# How many nodes does a scattering angle need?

When two atoms collide, the classical deflection angle $\theta$ is an integral over the path, from the closest distance $r_0$ out to infinity. Gauss-Mehler quadrature uses the variable $u=r_0/r$ and builds the inverse-square-root singularity at the turning point into its weight. What remains is sampled at $n$ nodes, $u_i=\cos[(2i-1)\pi/4n]$, giving an angle $\theta_n$.

The three collisions below use the same screened Coulomb repulsion $V(r)$, with screening length $a$. They differ in $r_0/a$ and in $\beta=V(r_0)/E$, where $E$ is the centre-of-mass energy; $b$ is the impact parameter. The reference angle comes from 4000 nodes.

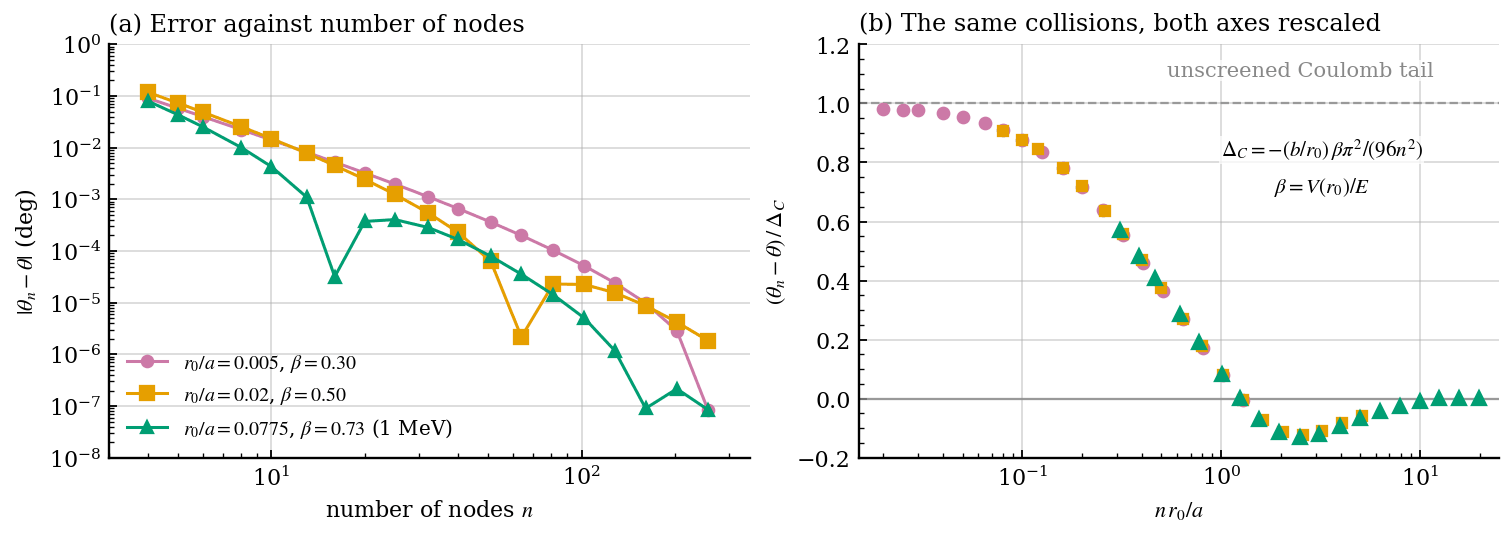

**1. The pink curve starts with slope −2.** In panel (a), going from 4 to 8 nodes lowers the error from about 0.09° to just over 0.02°, a factor of four. The turning point has been dealt with, so this error comes from the other end, $u=0$, where the atoms are far apart. A bare Coulomb potential makes the remaining integrand start linearly in $u$, and that end slope costs an error proportional to $1/n^2$. This is $\Delta_C$, the unit of error in panel (b).

**2. At four nodes, teal is lowest.** The Coulomb estimate alone would put it highest. Since $b/r_0=\sqrt{1-\beta}$, the estimate scales as $\beta\sqrt{1-\beta}$, or 0.25 for pink, 0.35 for orange and 0.38 for teal. The leftmost triangle in panel (b) supplies the missing factor: teal has only a little under 0.6 of its Coulomb error, while pink starts close to 1. Screening is already helping the teal collision.

**3. The sharp dips are changes of sign.** Panel (a) shows absolute values on a logarithmic scale, so an error passing through zero appears as a notch. Read the abscissa of the first zero crossing in panel (b) and divide it by 0.0775, then by 0.02. The two results locate teal's first notch and orange's notch in panel (a). Dividing by 0.005 explains pink's plunge at the right-hand edge.

**4. The three collisions share nearly one curve because $n r_0/a$ measures how far out the rule looks.** The smallest $u_i$ is about $\pi/4n$, so the farthest node lies at

$$r_{\max}\simeq\frac{4}{\pi}\,n r_0 .$$

Apart from the factor $4/\pi$, the horizontal axis of panel (b) is this distance in screening lengths. On the left, every node sits well inside $a$, where the potential is almost bare Coulomb, and the error is almost the Coulomb error. At the first zero crossing, the farthest node is between one and two screening lengths out. Further right, the nodes begin to resolve how exponential screening removes the linear term near $u=0$.

**5. Resolving the screening and reaching a small error are different goals.** Compare teal at $n=32$ with orange at $n=128$. Both have $n r_0/a\approx2.5$, near the bottom of the trough in panel (b). Orange needs four times as many nodes to get there, but its $1/n^2$ factor is sixteen times smaller. In panel (a), its error is indeed lower by a little more than one decade. A closer collision, measured by $r_0/a$, stays in the slow regime up to larger $n$, but the error left when it leaves that regime can already be tiny.

**6. The first node number that meets a tolerance may not be a safe choice.** Follow the $10^{-4}$ degree gridline in panel (a). Teal drops below it at its first notch, climbs back above it at the next plotted point, and goes below again only near $n=50$. At the notch, errors of opposite sign have cancelled; the integrand has not suddenly become well resolved. For a fixed node number, choose a value beyond this rebound and test it over the range of $r_0/a$ and $\beta$ that the simulation will meet.